# Where do the logarithm and the ln 2 come from in 1/f dephasing of a Cooper-pair box?

I am working out how gate-charge noise dephases a Cooper-pair box. I take the qubit frequency to be $\Omega+\xi(t)$, where $\xi$ is Gaussian noise with spectrum $S(\omega)=2\pi A/|\omega|$. The formula I want to understand says that the coherence is multiplied by $W=e^{-\chi}$, with

$$\chi=\frac12\int\frac{d\omega}{2\pi}\,S(\omega)\,|f(\omega,t)|^2 ,$$

and that this gives $\chi\approx At^2\ln(1/\omega_{\rm ir}t)$ for free decay but $\chi=At^2\ln2$ for a Hahn echo.

The integral of this $S$ diverges at both ends, so why does one cutoff survive in free decay and neither in the echo? What constant goes with the logarithm? Can the result be derived in two ways that do not lean on each other, and what does each of them assume?

---

## Answer

For $\omega_{\rm ir}t\ll1$, with the upper cutoff removed and the lower cutoff defined as below, free decay (F) and echo (E) give

$$\chi_F=At^2\left[\ln\frac{1}{\omega_{\rm ir}t}+\frac32-\gamma_E\right],\qquad \chi_E=At^2\ln2, \tag{1}$$

where $\gamma_E$ is Euler's constant. The first derivation averages the phase factor over whole noise histories and evaluates a frequency integral. The second builds the noise from Markov processes, solves an equation of motion for the coherence in real time, and sums over relaxation rates.

### Model and conventions

**The box.** Keep two charge states, with $n=0$ and $n=1$ excess Cooper pairs and electrostatic energies $4E_C(n-n_g)^2$. Here $E_C=e^2/2C_\Sigma$, $C_\Sigma$ is the total capacitance of the island, and $n_g$ is the gate charge in units of $2e$. Let $\tau_z=+1$ for $n=0$, and let the Josephson energy $E_J$ couple the two states. Up to a multiple of the identity,

$$H_0=-\tfrac12\varepsilon\,\tau_z-\tfrac12E_J\,\tau_x,\qquad \varepsilon=4E_C(1-2n_g),\qquad \hbar\Omega=\sqrt{\varepsilon^2+E_J^2}.$$

Define $\sigma_z=-(\varepsilon\tau_z+E_J\tau_x)/\hbar\Omega$, so that $H_0=\tfrac12\hbar\Omega\,\sigma_z$. A fluctuation $\delta n_g(s)$ at time $s$ adds the term $4E_C\,\delta n_g\,\tau_z$, and the part of $\tau_z$ that is diagonal in the energy basis is $-(\varepsilon/\hbar\Omega)\sigma_z$. The pure-dephasing model keeps this part and omits the off-diagonal one:

$$H(s)=\tfrac12\hbar\,[\Omega+\xi(s)]\,\sigma_z,\qquad \xi=D\,\delta n_g,\qquad D=\frac{\partial\Omega}{\partial n_g}=-\frac{8E_C\,\varepsilon}{\hbar^2\Omega}. \tag{2}$$

**The noise.** Take $\xi$ to be a real, classical, stationary process of zero mean that does not depend on the state of the qubit. Its spectrum is two-sided and is a function of angular frequency:

$$C(\tau)=\langle\xi(s+\tau)\,\xi(s)\rangle=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,S(\omega)\,e^{-i\omega\tau}. \tag{3}$$

A gate-charge spectrum $2\pi A_g/|\omega|$ then gives $S=2\pi A/|\omega|$ with $A=D^2A_g$. The amplitude $A_g$ is a pure number, and $A$ has the dimension of an inverse time squared.

**The sequences.** For one noise history, Eq. (2) multiplies the density-matrix element $\rho_{+-}$ between the upper and lower states by $\exp[-i\int(\Omega+\xi)\,ds]$. An instantaneous $\pi$ pulse about $\sigma_x$ exchanges $\rho_{+-}$ and $\rho_{-+}$, so the element being followed accumulates phase with the opposite sign after the pulse. With the deterministic phase removed, the averaged coherence at time $t$ is its initial value times

$$W(t)=\langle e^{-i\varphi}\rangle,\qquad \varphi=\int_0^t y(s)\,\xi(s)\,ds. \tag{4}$$

For free decay $y=1$ on the whole interval. For the echo $y=+1$ before the pulse at $t/2$ and $y=-1$ after it, so $t$ is the total duration. Set $y=0$ outside $[0,t]$ and define

$$f(\omega,t)=\int_0^t y(s)\,e^{i\omega s}\,ds .$$

The filter function is $|f|^2$.

### Derivation 1: a Gaussian path integral over noise histories

**Step 1: do the average.** Assume that $\xi$ is a Gaussian process with continuous $C(\tau)$. Divide $[0,t]$ into $N$ slices of length $\Delta s$. A history becomes a vector with components $\xi_j=\xi(s_j)$ and covariance matrix $C_{jk}=C(s_j-s_k)$, and the phase becomes $\varphi=\sum_j a_j\xi_j$ with $a_j=y(s_j)\Delta s$.

A covariance matrix is positive semidefinite, so it can be factored as $MM^{T}$. The Gaussian vector can then be written $\xi=M\eta$, where the $\eta_k$ are independent normal variables of unit variance. The phase is $\sum_k c_k\eta_k$ with $c=M^{T}a$, and the integral over histories separates into one-dimensional integrals. Completing the square in each gives

$$W=\prod_k\int\frac{d\eta_k}{\sqrt{2\pi}}\,e^{-\eta_k^2/2-ic_k\eta_k}=\prod_k e^{-c_k^2/2}=\exp\Big(-\frac12\sum_{j,k}a_jC_{jk}a_k\Big).$$

Because $C$ is continuous, the sliced phase converges in mean square to the integral in Eq. (4) as $N\to\infty$. Hence $W=e^{-\chi}$ with

$$\chi=\frac12\int_0^t ds\int_0^t ds'\,y(s)\,y(s')\,C(s-s')=\frac12\langle\varphi^2\rangle .$$

**Step 2: go to frequencies.** Insert Eq. (3). The integral over $s'$ gives $f$ and the integral over $s$ gives $f^*$, so

$$\boxed{\;W=e^{-\chi},\qquad \chi=\frac12\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,S(\omega)\,|f(\omega,t)|^2\;} \tag{5}$$

**Step 3: find the two filters.** Integrating the exponential over the one or two segments gives

$$f_F=\frac{e^{i\omega t}-1}{i\omega},\qquad f_E=\frac{2e^{i\omega t/2}-1-e^{i\omega t}}{i\omega}=-\frac{(e^{i\omega t/2}-1)^2}{i\omega}.$$

Since $|e^{i\theta}-1|^2=4\sin^2(\theta/2)$,

$$|f_F|^2=\frac{4\sin^2(\omega t/2)}{\omega^2},\qquad |f_E|^2=\frac{16\sin^4(\omega t/4)}{\omega^2}. \tag{6}$$

**Step 4: insert the spectrum.** Take $S=2\pi A/|\omega|$ for $\omega_{\rm ir}<|\omega|<\omega_{\rm uv}$ and zero elsewhere. The two signs of $\omega$ contribute equally and cancel the factor $1/2$ in Eq. (5), which leaves

$$\chi=A\int_{\omega_{\rm ir}}^{\omega_{\rm uv}}\frac{d\omega}{\omega}\,|f|^2 .$$

Both filters are bounded by $16/\omega^2$, so extending the upper limit to infinity changes $\chi/At^2$ by at most $8/(\omega_{\rm uv}t)^2$. The phase variance therefore has a finite limit as $\omega_{\rm uv}\to\infty$, although the variance of $\xi$ diverges. Take that limit, and put $u=\omega t$ and $x=\omega_{\rm ir}t$. Then $\chi=At^2I(x)$ with

$$I_F(x)=\int_x^\infty\frac{4\sin^2(u/2)}{u^3}\,du,\qquad I_E(x)=\int_x^\infty\frac{16\sin^4(u/4)}{u^3}\,du .$$

**Step 5: free decay.** Write $4\sin^2(u/2)=2(1-\cos u)$ and integrate by parts twice:

$$I_F(x)=\frac{1-\cos x}{x^2}+\int_x^\infty\frac{\sin u}{u^2}\,du=\frac{1-\cos x}{x^2}+\frac{\sin x}{x}-\operatorname{Ci}(x). \tag{7}$$

The cosine integral is $\operatorname{Ci}(x)=-\int_x^\infty(\cos u/u)\,du=\gamma_E+\ln x-x^2/4+O(x^4)$. The first two terms of Eq. (7) expand as $1/2-x^2/24$ and $1-x^2/6$. Adding the three series gives

$$I_F(x)=\ln\frac1x+\frac32-\gamma_E+\frac{x^2}{24}+O(x^4). \tag{8}$$

**Step 6: echo.** The double-angle formula gives

$$16\sin^4(u/4)=16\sin^2(u/4)-4\sin^2(u/2).$$

In the integral of the first term substitute $u=2u'$. The result is the free-decay integral with lower limit $x/2$, so

$$I_E(x)=I_F(x/2)-I_F(x)=\ln2-\frac{x^2}{32}+O(x^4). \tag{9}$$

The constant $3/2-\gamma_E$ cancels in the difference, and the two logarithms leave $\ln(2/x)-\ln(1/x)=\ln2$. For $x\to0$, Eqs. (8) and (9) give Eq. (1).

### Derivation 2: an equation of motion with Markov noise sources

This route starts again from Eq. (4) and uses no result of Derivation 1.

**Step 1: one source.** Let $\xi$ be an Ornstein–Uhlenbeck process with relaxation rate $\Gamma$ and variance $v$,

$$d\xi=-\Gamma\xi\,ds+\sqrt{2v\Gamma}\,dB,$$

where $B$ is a standard Wiener process. Its probability density obeys the Fokker–Planck equation

$$\partial_sP=\mathcal LP,\qquad \mathcal LP=\Gamma\,\partial_\xi(\xi P)+\Gamma v\,\partial_\xi^2P .$$

The source starts in the stationary solution $P_0=(2\pi v)^{-1/2}e^{-\xi^2/2v}$. The linear drift makes the conditional mean of $\xi$ decay as $e^{-\Gamma\tau}$, so its correlation function and spectrum are

$$C_\Gamma(\tau)=v\,e^{-\Gamma|\tau|},\qquad S_\Gamma(\omega)=\frac{2v\Gamma}{\Gamma^2+\omega^2}. \tag{10}$$

**Step 2: resolve the coherence by the value of the noise.** Let $\varphi(s)$ be the phase accumulated up to time $s$, and define

$$Q(\xi,s)=\big\langle\delta\big(\xi-\xi(s)\big)\,e^{-i\varphi(s)}\big\rangle,\qquad W(t)=\int Q(\xi,t)\,d\xi .$$

During a step $ds$, a trajectory at $\xi$ has its phase factor multiplied by $1-iy\xi\,ds$. In the same step its value of $\xi$ is redistributed by $\mathcal L$. By the Markov property this redistribution is independent of the phase already accumulated, given the present $\xi$. The two changes add to first order in $ds$, which gives the stochastic Liouville equation

$$\partial_sQ=-i\,y(s)\,\xi\,Q+\mathcal LQ,\qquad Q(\xi,0)=P_0(\xi). \tag{11}$$

**Step 3: solve it.** Try the stationary density with its centre displaced by an imaginary amount and its weight reduced:

$$Q=\frac{e^{-\chi_\Gamma(s)}}{\sqrt{2\pi v}}\,e^{-z^2/2v},\qquad z=\xi+i\,b(s).$$

Dots denote derivatives with respect to $s$. The three terms of Eq. (11), each divided by $Q$, are

$$\frac{\partial_sQ}{Q}=-\dot\chi_\Gamma-\frac{i\dot b\,z}{v},\qquad -iy\xi=-iyz-yb,\qquad \frac{\mathcal LQ}{Q}=\frac{\Gamma z(z-\xi)}{v}=\frac{i\Gamma b\,z}{v}.$$

Each is linear in $z$. The trial form therefore solves Eq. (11) when the coefficients of $z$ and the constant terms match:

$$\dot b=-\Gamma b+v\,y,\qquad \dot\chi_\Gamma=y\,b,\qquad b(0)=\chi_\Gamma(0)=0. \tag{12}$$

By Cauchy's theorem the displaced Gaussian still integrates to one along the real $\xi$ axis. Thus $W=e^{-\chi_\Gamma(t)}$ with $\chi_\Gamma(t)=\int_0^t y\,b\,ds$.

**Step 4: recover the filter formula.** Set $b=0$ for $s<0$, and continue Eq. (12) beyond $t$ with $y=0$, where $b$ decays exponentially. The transform $\tilde b=\int b\,e^{i\omega s}ds$ obeys $(\Gamma-i\omega)\tilde b=vf$. Parseval's theorem gives

$$\chi_\Gamma=\int\frac{d\omega}{2\pi}\,f^*\,\tilde b=\int\frac{d\omega}{2\pi}\,\frac{v\,(\Gamma+i\omega)}{\Gamma^2+\omega^2}\,|f|^2=\frac12\int\frac{d\omega}{2\pi}\,S_\Gamma\,|f|^2 .$$

The imaginary part drops out because $y$ is real and $|f|^2$ is therefore even in $\omega$. For a sum of independent sources the factors $W$ multiply, so the exponents add, and the spectra add as well. This establishes Eq. (5) for any such sum.

**Step 5: integrate the two sequences in real time.** While $y=+1$, Eq. (12) gives

$$b=\frac v\Gamma\,\big(1-e^{-\Gamma s}\big).$$

After the echo pulse the driving term changes sign and $b$ stays continuous, so

$$b=\frac v\Gamma\Big[-1+\big(2-e^{-\Gamma t/2}\big)\,e^{-\Gamma(s-t/2)}\Big],\qquad s>t/2 .$$

Now let $u=\Gamma t$ and write $\chi_\Gamma=(v/\Gamma^2)\,g(u)$. For free decay, the integral of the first expression over the whole interval gives $g$ directly. For the echo, the first half contributes $u/2-1+e^{-u/2}$ to $g$, and the second half contributes $u/2-(2-e^{-u/2})(1-e^{-u/2})$. The results are

$$g_F(u)=u-1+e^{-u},\qquad g_E(u)=u-3+4e^{-u/2}-e^{-u}. \tag{13}$$

Both vanish at $u=0$. Their derivatives, $g_F'=1-e^{-u}$ and $g_E'=(1-e^{-u/2})^2$, lie between zero and one, so $0\le g\le u$.

**Step 6: assemble the 1/f spectrum.** Take a continuum of independent sources, with variance $(2/\Gamma)\,A\,d\Gamma$ in each interval $d\Gamma$ between $\omega_{\rm ir}$ and an upper rate $\Gamma_{\rm uv}$. Because $g\le u$, extending the rates to infinity changes $\chi/At^2$ by at most $2/(\Gamma_{\rm uv}t)$. Take the limit $\Gamma_{\rm uv}\to\infty$. Summing the Lorentzians of Eq. (10) gives

$$S(\omega)=\int_{\omega_{\rm ir}}^\infty\frac{4A\,d\Gamma}{\Gamma^2+\omega^2}=\frac{2\pi A}{|\omega|}\cdot\frac2\pi\arctan\frac{|\omega|}{\omega_{\rm ir}}. \tag{14}$$

For $|\omega|\gg\omega_{\rm ir}$ this tends to $2\pi A/|\omega|$, with the same $A$ as before.

**Step 7: sum the exponents.** With $x=\omega_{\rm ir}t$, the sum over sources is $\chi=At^2J(x)$. Two integrations by parts give

$$J(x)=\int_x^\infty\frac{2g(u)}{u^3}\,du=\frac{g(x)}{x^2}+\frac{g'(x)}{x}+\int_x^\infty\frac{g''(u)}{u}\,du. \tag{15}$$

For free decay $g_F''=e^{-u}$, and the last term is the exponential integral $E_1(x)=-\gamma_E-\ln x+x+O(x^2)$. The boundary terms expand as $1/2-x/6$ and $1-x/2$, so

$$J_F(x)=\ln\frac1x+\frac32-\gamma_E+\frac x3+O(x^2). \tag{16}$$

For the echo $g_E''=e^{-u/2}-e^{-u}$. Rescaling the variable in the first exponential turns the last term of Eq. (15) into

$$\int_{x/2}^{x}\frac{e^{-u}}{u}\,du=\ln2-\frac x2+O(x^2).$$

The boundary terms begin with $x/12$ and $x/4$, so

$$J_E(x)=\ln2-\frac x6+O(x^2). \tag{17}$$

For $x\to0$, Eqs. (16) and (17) give Eq. (1) again.

### What the cutoff does

At small $\omega t$, Eq. (6) gives $|f_F|^2\to t^2$ and $|f_E|^2\to\omega^2t^4/16$. In free decay each unit interval of $\ln\omega$ well below $1/t$ thus adds $At^2$ to $\chi$, and the logarithm counts those intervals. In the echo $f(0,t)=\int y\,ds=0$, so a constant frequency shift cancels between the two halves and the integral converges at zero frequency.

The two routes use different spectra near $\omega_{\rm ir}$, so the equality of their constants needs a reason. With $r=\omega/\omega_{\rm ir}$ and $\Theta$ the step function, Eqs. (5) and (14) give

$$\lim_{x\to0}\,(J_F-I_F)=\int_0^\infty\frac{dr}{r}\left[\frac2\pi\arctan r-\Theta(r-1)\right].$$

Since $\arctan r+\arctan(1/r)=\pi/2$, the substitution $r\to1/r$ turns the part with $r>1$ into minus the part with $r<1$. The integral is zero.

The plot below shows $\chi/At^2$ against $x=\omega_{\rm ir}t$ from the unexpanded forms in Eqs. (7), (9) and (15), together with the limits in Eq. (1). As $x$ decreases, the two free-decay curves merge with the same line $\ln(1/x)+3/2-\gamma_E$, while both echo curves level off at $\ln2$. The rounded cutoff of Derivation 2 approaches these limits more slowly than the sharp cutoff of Derivation 1, because its remainders are of order $x$ rather than $x^2$.

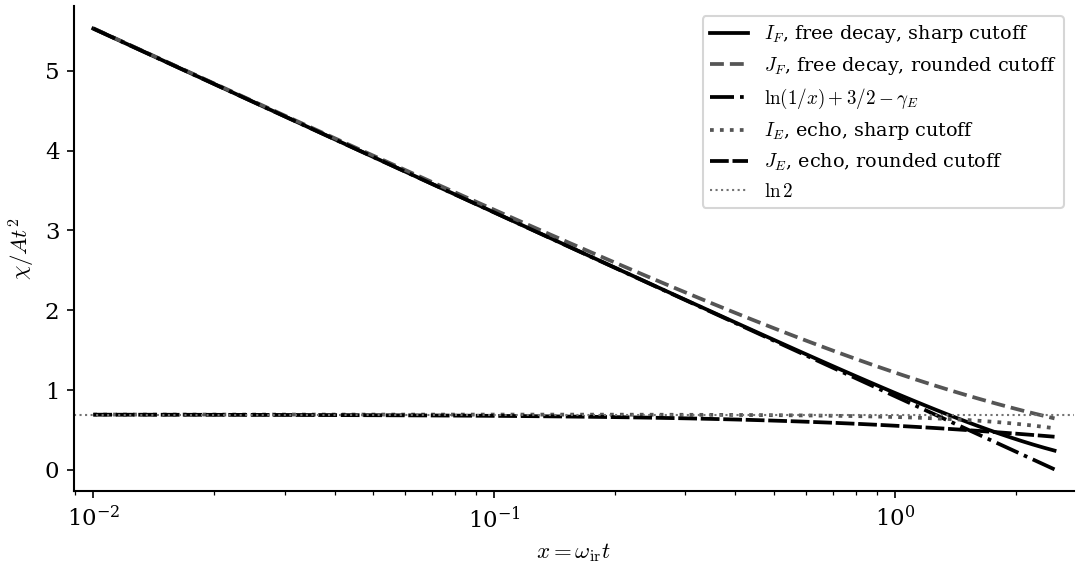

Another shape of cutoff can give another constant. Fill the gap of the spectrum in Derivation 1 with the plateau $S=2\pi A/\omega_{\rm ir}$ for $|\omega|<\omega_{\rm ir}$. This adds $(A/\omega_{\rm ir})\int_0^{\omega_{\rm ir}}|f|^2d\omega$ to $\chi$. As $x\to0$, the bracket of $\chi_F$ in Eq. (1) grows by one, while $\chi_E/At^2$ grows by $x^2/48$, which vanishes. The statement $\chi_F\approx At^2\ln(1/\omega_{\rm ir}t)$ holds **to logarithmic accuracy**: it drops a constant that depends on the shape of the cutoff, and it requires $\ln(1/\omega_{\rm ir}t)\gg1$.

### Numbers for a model box

Assume $E_C/h$ = 20 GHz, $E_J/h$ = 5 GHz, $n_g$ = 0.45 and $\sqrt{A_g}$ = 0.0002. For this model Eq. (2) gives $\Omega/2\pi$ = 9.43 GHz and $|D|/2\pi$ = 136 GHz, so that $1/\sqrt A$ = 5.87 ns.

Define the decay times by $\chi=1$. Equation (1) gives

$$T_E=\frac{1}{\sqrt{A\ln2}},\qquad T_F=\frac{1}{\sqrt{AL}},\qquad L=\ln\frac{1}{\omega_{\rm ir}T_F}+\frac32-\gamma_E .$$

The echo time is $T_E$ = 7.04 ns. The equation for $T_F$ is implicit, and the table lists its root with $\omega_{\rm ir}T_F\ll1$ for three assumed cutoffs. The fourth column is the root obtained when the constant $3/2-\gamma_E$ = 0.923 is dropped.

| $\omega_{\rm ir}/2\pi$ (Hz) | $L$ | $T_F$ (ns) | $T_F$ without the constant (ns) | $T_E/T_F$ |
|---|---|---|---|---|
| 1 | 19.5 | 1.33 | 1.36 | 5.31 |
| 100 | 14.8 | 1.53 | 1.58 | 4.62 |
| 10000 | 9.98 | 1.86 | 1.95 | 3.79 |

The gain from the echo is $T_E/T_F=\sqrt{L/\ln2}$. Raising the cutoff by four decades lengthens $T_F$ by a factor of 1.40. The largest value of $x$ here is $\omega_{\rm ir}T_E$ = 4.4 × 10⁻⁴, in the last row. For that row the unexpanded forms in Eqs. (7), (9) and (15) give $\chi=1$ at $T_F$ and $T_E$ to within one part in a thousand.

### What each route assumes

**Both routes** use the following premises.

- The box has two levels, and the noise couples linearly and diagonally as in Eq. (2). At $n_g=1/2$ the coefficient $D$ vanishes, and with it the coupling that this model retains.
- The noise is classical, stationary, of zero mean and unaffected by the qubit. $W$ is an average over the whole ensemble of histories, including their slowest components.
- The echo pulse is an instantaneous rotation by $\pi$ at $t/2$.
- Equation (1) is the limit in which $1/t$ lies far above the lower cutoff and far below the upper one.

**Derivation 1** assumes that the values of $\xi$ at any set of times are jointly Gaussian. It needs no Markov property and no dynamical model of the source, so Eq. (5) holds for any spectrum of finite total weight, and it extends to limits of such spectra in which the integral converges. The sharp cutoff is a further choice. It fixes the constant in Eq. (8) and gives the remainders of order $x^2$ in Eqs. (8) and (9).

The Gaussian premise cannot be replaced by knowledge of the spectrum. A static shift $\xi=\pm\xi_0$ with equal probabilities has the same correlation function as a static Gaussian shift of variance $\xi_0^2$. In free decay the first gives $W=\cos\xi_0t$ and the second gives $W=e^{-\xi_0^2t^2/2}$.

**Derivation 2** assumes independent Markov sources, each with linear drift and constant diffusion, and each starting in its stationary state. The Markov property gives Eq. (11), the form of the drift and diffusion reduces it to Eq. (12), and independence makes the exponents add. Equal variance per unit interval of $\ln\Gamma$ produces the $1/f$ law. The slowest rate supplies the rounded cutoff of Eq. (14), which gives the remainders of order $x$ in Eqs. (16) and (17).

Each of these sources is a linear function of a Wiener process and a Gaussian initial value, so their sum is Gaussian too. Its spectrum is a sum of Lorentzians with positive weights and therefore decreases monotonically with $|\omega|$, which excludes the sharply cut spectrum of Derivation 1. The noise models of Derivation 2 are thus a proper subset of those of Derivation 1, and on that subset the two methods give the same filter formula, Eq. (5).